# Small strain around a screw dislocation: scales, limits and crossovers

**Student:** A screw dislocation has $u_z=b\theta/(2\pi)$. I differentiate with respect to $\theta$ and get $b/(2\pi)$, a length. Strain has no dimension, so something is already wrong.

**Lecturer:** What you miss is a scale factor. Take orthogonal coordinates $q_i$ with $h_i=|\partial\mathbf x/\partial q_i|$, so that $ds^2=\sum_i h_i^2\,dq_i^2$. Let $u_i$ be the physical components of displacement, along unit vectors, and let a comma denote a partial derivative. Displace each point by $t\mathbf u$. To first order in $t$ its coordinates become $q_i+t v_i$, with $v_i=u_i/h_i$. The small strain $\varepsilon_{ij}$ is defined by the part of the change of $ds^2$ linear in $t$, written as $2t\sum_{ij}\varepsilon_{ij}h_ih_j\,dq_i\,dq_j$. Expanding $h_i$ and $dq_i$ gives

$$\sum_{ij}\varepsilon_{ij}h_ih_j\,dq_idq_j=\sum_{ik}h_i h_{i,k}v_k\,dq_i^2+\sum_{ij}h_i^2v_{i,j}\,dq_idq_j .$$

Compare coefficients. In $\varepsilon_{11}$ the two terms containing $u_1h_{1,1}$ cancel, and

$$\varepsilon_{11}=\frac{u_{1,1}}{h_1}+\frac{u_2h_{1,2}}{h_1h_2}+\frac{u_3h_{1,3}}{h_1h_3},$$

$$2\varepsilon_{12}=\frac{h_1}{h_2}\left(\frac{u_1}{h_1}\right)_{,2}+\frac{h_2}{h_1}\left(\frac{u_2}{h_2}\right)_{,1}.$$

The other components follow by permuting indices.

**Student:** And for cylinders?

**Lecturer:** There $h_r=1$, $h_\theta=r$, $h_z=1$. Hence $\varepsilon_{rr}=u_{r,r}$, $\varepsilon_{zz}=u_{z,z}$ and

$$\varepsilon_{\theta\theta}=\frac{u_r}{r}+\frac{u_{\theta,\theta}}{r},\qquad 2\varepsilon_{r\theta}=\frac{u_{r,\theta}}{r}+u_{\theta,r}-\frac{u_\theta}{r},$$

$$2\varepsilon_{\theta z}=u_{\theta,z}+\frac{u_{z,\theta}}{r},\qquad 2\varepsilon_{rz}=u_{r,z}+u_{z,r}.$$

For your dislocation one independent component survives:

$$2\varepsilon_{\theta z}=\gamma=\frac{b}{2\pi r}.$$

## What dimensions fix

**Student:** Could I have guessed that without the machinery?

**Lecturer:** Up to a number. Small strain is linear in displacement, hence in $b$. The field has no length other than $b$ and $r$, and turning it about the axis adds a constant to $u_z$, which leaves strain unchanged. So $\gamma=Cb/r$. One circuit must raise $u_z$ by $b$, so $\int_0^{2\pi}\gamma\,r\,d\theta=2\pi Cb=b$ and $C=1/(2\pi)$.

**Student:** But after many circuits $u_z$ is many times $b$. How can that be a small-strain problem?

**Lecturer:** The strain contains derivatives of $u_z$. Adding $b$ to $u_z$ is a rigid translation. The size of $\gamma$ decides, not the size of $u_z$.

## Near and far from the axis

**Student:** Then show me what is lost when $\gamma$ is not small.

**Lecturer:** Treat the body as a continuum for all $r>0$. The point $(r,\theta,z)$ goes to $(r,\theta,z+b\theta/2\pi)$, so the new line element is

$$ds'^2=dr^2+r^2d\theta^2+\left(dz+\frac{b}{2\pi}d\theta\right)^2 .$$

Define the Green–Lagrange strain by $ds'^2-ds^2=2\sum_{ij}E_{ij}\,dX_i\,dX_j$, with $dX=(dr,r\,d\theta,dz)$. Without any expansion,

$$E_{\theta z}=\frac{\gamma}{2},\qquad E_{\theta\theta}=\frac{\gamma^2}{2}.$$

The shear is unchanged, but a hoop strain appears that the linear theory lacks. Geometrically, a circle of length $2\pi r$ becomes one turn of a helix, of length

$$L=\sqrt{(2\pi r)^2+b^2}.$$

Far out, $L\simeq2\pi r(1+\gamma^2/2)$. Close in, $L\simeq b\,[1+1/(2\gamma^2)]$. The two terms under the root are equal at $\gamma=1$, or $r_1=b/(2\pi)$.

**Student:** So the relative error of small strain is $\gamma$, because $E_{\theta\theta}/E_{\theta z}=\gamma$?

**Lecturer:** For that comparison, yes. Now ask for principal stretches instead. In the $\theta z$ plane the squared stretches are the eigenvalues of

$$\begin{pmatrix}1+\gamma^2&\gamma\\ \gamma&1\end{pmatrix}.$$

Their product is 1 and their sum is $2+\gamma^2$, so the principal logarithmic strains are $\pm\operatorname{arsinh}(\gamma/2)$. The limits are

$$\operatorname{arsinh}\frac{\gamma}{2}\simeq\frac{\gamma}{2}-\frac{\gamma^3}{48}\quad(\gamma\ll1),\qquad \operatorname{arsinh}\frac{\gamma}{2}\simeq\ln\gamma+\frac{1}{\gamma^2}\quad(\gamma\gg1).$$

The linear value $\gamma/2$ is too large by the relative amount $\gamma^2/24$ to leading order.

**Student:** Two errors for one deformation? Pick one.

**Lecturer:** They answer different questions: a missing component, and a principal value. Take a tungsten-like model with an assumed $b=$ 0.27 nm. Then $r_1=$ 0.0430 nm. For a tolerance $\delta=$ 0.01, the condition $\gamma=\delta$ puts the first limit at $r=b/(2\pi\delta)=$ 4.30 nm. The condition $\gamma^2/24=\delta$ puts the second at $r=b/(2\pi\sqrt{24\delta})=$ 0.0877 nm.

**Student:** The second radius is smaller than $b$ itself.

**Lecturer:** It is, and it rests on the continuum premise. It states where the linear formula departs from the finite deformation of the same smooth field.

## When the circle looks flat

**Student:** Far away I would rather use Cartesian axes and call the strain uniform.

**Lecturer:** Over what window? Put its centre at $x=R$, $y=0$, and move a distance $s$ along $y$. With $\gamma_R=b/(2\pi R)$ and $\tau=s/R$, differentiating $u_z=(b/2\pi)\arctan(y/x)$ gives

$$2\varepsilon_{yz}=\frac{\gamma_R}{1+\tau^2},\qquad 2\varepsilon_{xz}=-\frac{\gamma_R\tau}{1+\tau^2}.$$

For $\tau\ll1$ these are $\gamma_R(1-\tau^2)$ and $-\gamma_R\tau$ to leading order. The main shear changes at second order, while the component you dropped enters at first order.

**Student:** Where does that come from, if the field is so smooth?

**Lecturer:** From the turning of $\mathbf e_\theta$ through the angle $\arctan\tau$. At $R=$ 100 nm, the same $\delta$ allows $s\simeq\sqrt\delta\,R=$ 10 nm if you watch $\varepsilon_{yz}$ alone. It allows $s\simeq\delta R=$ 1 nm if $2\varepsilon_{xz}$ must also stay below $\delta\gamma_R$.

At $s=R$ both components have magnitude $\gamma_R/2$: that is the crossover. For $\tau\gg1$,

$$2\varepsilon_{xz}\simeq-\frac{b}{2\pi s}\left(1-\frac{R^2}{s^2}\right),\qquad 2\varepsilon_{yz}\simeq\gamma_R\frac{R^2}{s^2}\left(1-\frac{R^2}{s^2}\right).$$

The leading shear no longer depends on $R$.

## Warming the crystal

**Student:** The term $u_r/r$ has done nothing so far. Why carry it?

**Lecturer:** Heat the crystal freely and uniformly. Tungsten is cubic, so its thermal strain is isotropic, with displacement $e_T(r\mathbf e_r+z\mathbf e_z)$. Now $u_r/r=e_T$ supplies the entire hoop strain. The compiled linear expansion coefficient at 293 K (Kaye and Laby Online, NPL) is 4.5 ppm/K. Holding it constant for a rise of 10 K gives $e_T=$ 4.50 × 10⁻⁵.

Add the dislocation, with $b$ the displacement jump in the heated state. In the linear theory the principal strains are $e_T$ and $e_T\pm\gamma/2$. Define

$$r_*=\frac{b}{4\pi e_T},\qquad \frac{e_T}{\gamma/2}=\frac{r}{r_*}.$$

Close in, the pair is $\pm(\gamma/2)(1\pm r/r_*)$: shear, corrected by heating. Far out it is $e_T(1\pm r_*/r)$: expansion, corrected by shear. At $r_*$ the lowest principal strain changes sign. Beyond it, every direction lengthens.

**Student:** Then at small $r$ I keep the heating as a small correction. Fine.

**Lecturer:** Not at every small $r$. Apply the finite map to the sum:

$$E_{\theta\theta}=e_T+\frac{e_T^2}{2}+\frac{\gamma^2}{2},\qquad E_{\theta z}=(1+e_T)\frac{\gamma}{2}.$$

The neglected $\gamma^2/2$ equals the retained $e_T$ at

$$r_q=\frac{b}{2\pi\sqrt{2e_T}}.$$

Inside $r_q$, a linear calculation keeps the thermal hoop strain while discarding a larger one.

**Student:** So there are three radii. Are they related?

**Lecturer:** By $r_q^2=r_1r_*$, so $r_q$ is the geometric mean of the other two. All three grow in proportion to $b$. At constant expansion coefficient, $r_*$ varies as $1/\Delta T$ and $r_q$ as $1/\sqrt{\Delta T}$, while $r_1$ does not move. Four times the temperature rise divides $r_*$ by four and $r_q$ by two.

| Crossover | Condition | Radius (nm) |
|---|---|---|
| finite shear, $r_1$ | $\gamma=1$ | 0.0430 |
| quadratic hoop strain against heating, $r_q$ | $\gamma^2/2=e_T$ | 4.53 |
| linear shear against heating, $r_*$ | $\gamma/2=e_T$ | 477 |

**Student:** Show me the strains themselves.

**Lecturer:** These use the measured expansion coefficient and the assumed $b$, so they are results of the model.

| $r$ (nm) | $\gamma$ | $\gamma^2/2$ | $e_T-\gamma/2$ |
|---|---|---|---|
| 1 | 0.0430 | 9.23 × 10⁻⁴ | −0.0214 |
| 10 | 0.00430 | 9.23 × 10⁻⁶ | −0.00210 |
| 100 | 4.30 × 10⁻⁴ | 9.23 × 10⁻⁸ | −1.70 × 10⁻⁴ |
| 1000 | 4.30 × 10⁻⁵ | 9.23 × 10⁻¹⁰ | 2.35 × 10⁻⁵ |

In the first row the quadratic strain exceeds $e_T$; in the second it is below. The last column is negative in the third row and positive in the fourth, because $r_*$ lies between them.

The strains $\gamma/2$, $\gamma^2/2$ and $e_T$ are plotted against the distance $r$ from the axis, with $b=$ 0.27 nm and a temperature rise of 10 K held fixed. Their three crossings are the three radii: from left to right, $\gamma^2/2$ falls below $\gamma/2$ at $r_1$ and below $e_T$ at $r_q$, and $\gamma/2$ falls below $e_T$ at $r_*$.

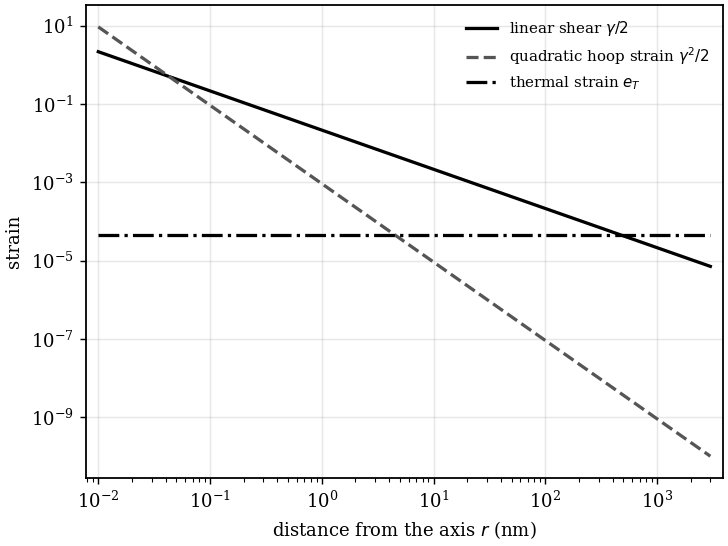

## The same test on a sphere

**Student:** Would spherical coordinates change the thermal strain?

**Lecturer:** No. With radius $\rho$, polar angle $\phi$ and azimuth $\psi$, the scale factors are $1$, $\rho$ and $\rho\sin\phi$. A radial field $u(\rho)$ then has

$$\varepsilon_{\rho\rho}=\frac{du}{d\rho},\qquad \varepsilon_{\phi\phi}=\varepsilon_{\psi\psi}=\frac{u}{\rho}.$$

Free heating is $u=e_T\rho$, so all three equal $e_T$, as before.

**Student:** And if I drop the hoop strains when $\rho$ is large?

**Lecturer:** Large compared with what? Take a model displacement $u=A e^{-\rho/\ell}$ for $\rho>0$, with $A>0$. Its radial strain is $-u/\ell$ and each hoop strain is $u/\rho$, so the volume strain is

$$\varepsilon_{\rho\rho}+\varepsilon_{\phi\phi}+\varepsilon_{\psi\psi}=u\left(\frac{2}{\rho}-\frac{1}{\ell}\right).$$

For $\rho\gg\ell$ it is $-(u/\ell)(1-2\ell/\rho)$, the planar result with its curvature correction. For $\rho\ll\ell$ it is $(2u/\rho)(1-\rho/2\ell)$, set by the hoops. The sign changes at $\rho=2\ell$.

**Student:** So "far from the centre" means nothing until I name the competing length.

**Lecturer:** Yes. For curvature it is the length over which the field varies, or the width of your window. For finite strain it is $b/(2\pi)$. For heating it is $b/(4\pi e_T)$, and the linear sum also needs $r>r_q$ if its thermal hoop strain is to outweigh the quadratic term $\gamma^2/2$ left out.